**Lecturer:** A planar GeO₂ film turns into ammonium fluorogermanate:

$$\mathrm{GeO_2+6\,HF+2\,NH_3\to(NH_4)_2GeF_6+2\,H_2O}.$$

These readings are made for the exercise. Starting bare, the film loses $x_1$ = 3.8 nm by $t_1$ = 10 s and $x_2$ = 28.6 nm by $t_2$ = 240 s, when the salt is $h$ = 71 nm thick. Errors are independent, with standard deviations $\sigma$ = 0.2 nm for each $x$ and $\sigma_h$ = 1 nm; times are error-free. Infer the kinetics.

**Student:** Why not divide thickness by time?

**Lecturer:** That gives 0.38 and 0.12 nm/s, so no single rate fits. Assume that HF, with $\nu=6$ molecules per formula unit, limits the reaction. It dissolves at concentration $C$ in the outer salt surface, crosses salt of thickness $\alpha x$ with diffusivity $D$, and reacts with flux $kC_i$, where $C_i$ is its concentration at the buried interface. For constant parameters and quasi-steady diffusion, the flux is

$$J=\frac{D(C-C_i)}{\alpha x}=kC_i\quad\Rightarrow\quad J=\frac{C}{1/k+\alpha x/D}.$$

With oxide volume $W$ per formula unit, $\dot x=WJ/\nu$. Integrating from $x(0)=0$ gives

$$\frac xk+\frac{\alpha x^2}{2D}=\frac{WCt}{\nu}.$$

Hence $t/x=a+bx$, with $a=\nu/(WCk)$ and $b=\nu\alpha/(2WCD)$. Writing $\Delta=x_2-x_1$,

$$b=\frac{t_2/x_2-t_1/x_1}{\Delta},\qquad a=\frac{t_1}{x_1}-bx_1.$$

**Student:** But the errors in $x$ enter both sides of your straight line.

**Lecturer:** So differentiate $t=ax+bx^2$ at fixed $t$. To first order in the errors,

$$\delta a+x_j\,\delta b=-u_j,\qquad u_j=\frac{s_j\,\delta x_j}{x_j},\qquad s_j=a+2bx_j.$$

Solving the pair $j=1,2$,

$$\delta a=\frac{x_1u_2-x_2u_1}{\Delta},\qquad \delta b=\frac{u_1-u_2}{\Delta}.$$

The $u_j$ are independent, with standard deviations $s_j\sigma/x_j$, so their contributions add in quadrature: $a$ = 1.75 ± 0.21 s/nm and $b$ = 0.232 ± 0.009 s/nm².

**Student:** Fitting two parameters to two points tests nothing.

**Lecturer:** Take a third made-up reading, 12.6 nm at 60 s. The positive root $x=(\sqrt{a^2+4bt}-a)/(2b)$ predicts 12.7 nm, within $\sigma$ of it.

**Student:** Then we have $k$ and $D$?

**Lecturer:** Not separately. Doubling $C$ while halving both leaves $a$ and $b$ unchanged. But $\alpha=h/x_2$ = 2.48 fixes their ratio,

$$L=\frac Dk=\frac{\alpha a}{2b},$$

the salt thickness at which the resistances $1/k$ and $\alpha x/D$ are equal.

The slope of the oxide loss $x(t)$ on logarithmic axes falls from 1 toward 1/2 as diffusion through the growing salt takes control. Drawn with the fitted $a$ and $b$, the curve leaves the reaction limit $x=t/a$ and approaches the diffusion limit $x=\sqrt{t/b}$ from below. The resistances are equal at $x=L/\alpha$ = 3.8 nm, about where the early reading lies, so none of the three readings is purely reaction-limited.

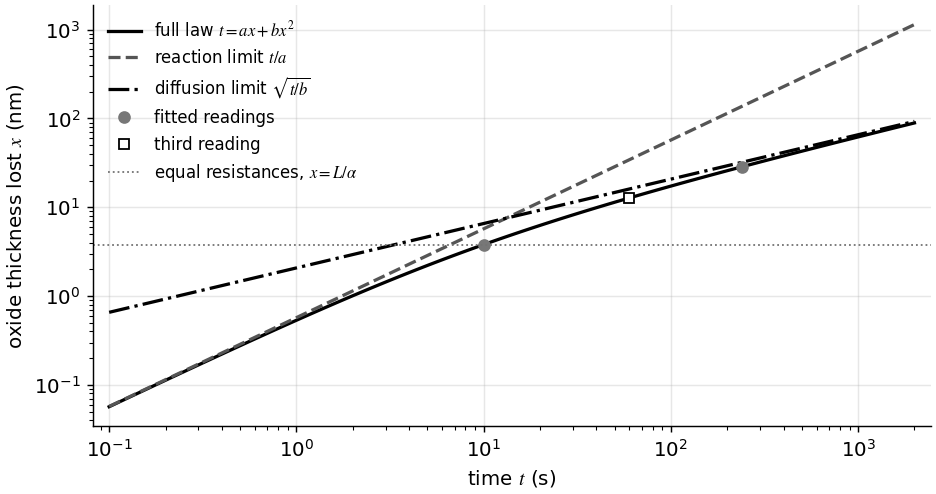

**Student:** And I add the relative errors of $\alpha$, $a$ and $b$ in quadrature?

**Lecturer:** No, they share readings. Substitute into $\delta L/L=\delta\alpha/\alpha+\delta a/a-\delta b/b$ and use $a+bx_j=t_j/x_j$:

$$\frac{\delta L}{L}=\frac{\delta h}{h}-\frac{t_2s_1}{Q}\,\delta x_1+\left(\frac{t_1s_2}{Q}-\frac1{x_2}\right)\delta x_2,\qquad Q=ab\,x_1x_2\Delta.$$

These three terms are independent, giving $L$ = 9.3 ± 1.5 nm. That is 16%, where your rule gives 13%. The early reading supplies 97% of the variance, so improve that one first.

**Student:** I still want $k$ and $D$.

**Lecturer:** Then assume model values $W$ = 0.04 nm³ and $C$ = 1.0 × 10²⁰ cm⁻³. They give $k$ = 860 nm/s and $D$ = 8.0 × 10⁻¹¹ cm²/s, which belong to this model. At fixed $W$ and $C$,

$$\frac{\delta k}{k}=-\frac{\delta a}{a},\qquad \frac{\delta D}{D}=\frac{\delta h}{h}-\frac{\delta x_2}{x_2}-\frac{u_1-u_2}{b\Delta}.$$

Collecting the terms of each reading before squaring gives 12% for $k$ and 3.7% for $D$.

**Student:** You never checked that diffusion is quasi-steady.

**Lecturer:** That requires the diffusion time $(\alpha x)^2/D$ to be short against the growth time $x/\dot x$. Since $J<DC/(\alpha x)$, their ratio stays below $\alpha WC/\nu$ = 0.0017, so the model's values are consistent with that premise.